Two Bose-Einstein condensates that repel each other strongly enough to demix start out evenly mixed in a thin ring. Mean-field theory, with round model values, gives the two wavelengths marked below. Each bar is a ring's circumference $L$, unrolled; a density wave must fit around it a whole number of times.

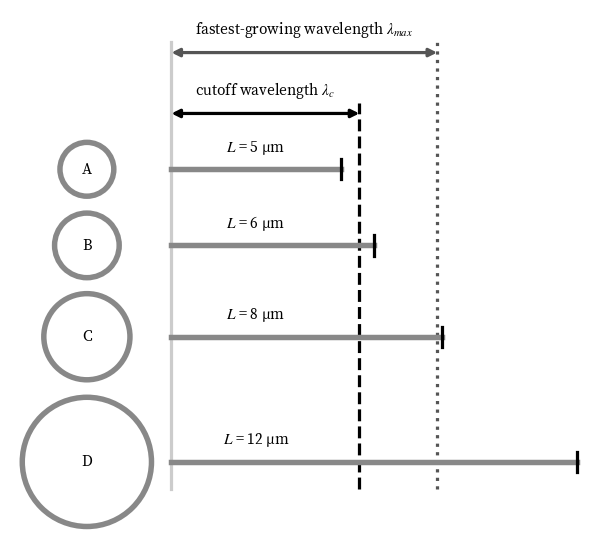

**Examiner:** Choose a ring where just one wavelength can grow, as fast as possible.

**Student:** D. Its bar clears the cutoff by the widest margin.

**Examiner:** Fit two waves into D. Where does the first one end?

**Student:** Halfway along the bar, directly below B's end tick. That's still past the dashed line, so this wave grows too. D is out.

**Examiner:** How long may the ring be, then?

**Student:** The dashed line falls about midway between the ticks of A and B, near 5.5 μm. Two waves start to grow once $L/2$ exceeds that, so $L$ must stay below about 11 μm.

**Examiner:** And the fastest within that limit?

**Student:** The ring whose tick almost touches the dotted line.

**Examiner:** Now I want the gases to stay mixed.

**Student:** Then I take the only bar that stops short of the dashed line. Even its longest wave costs more kinetic energy than demixing gains in interaction energy.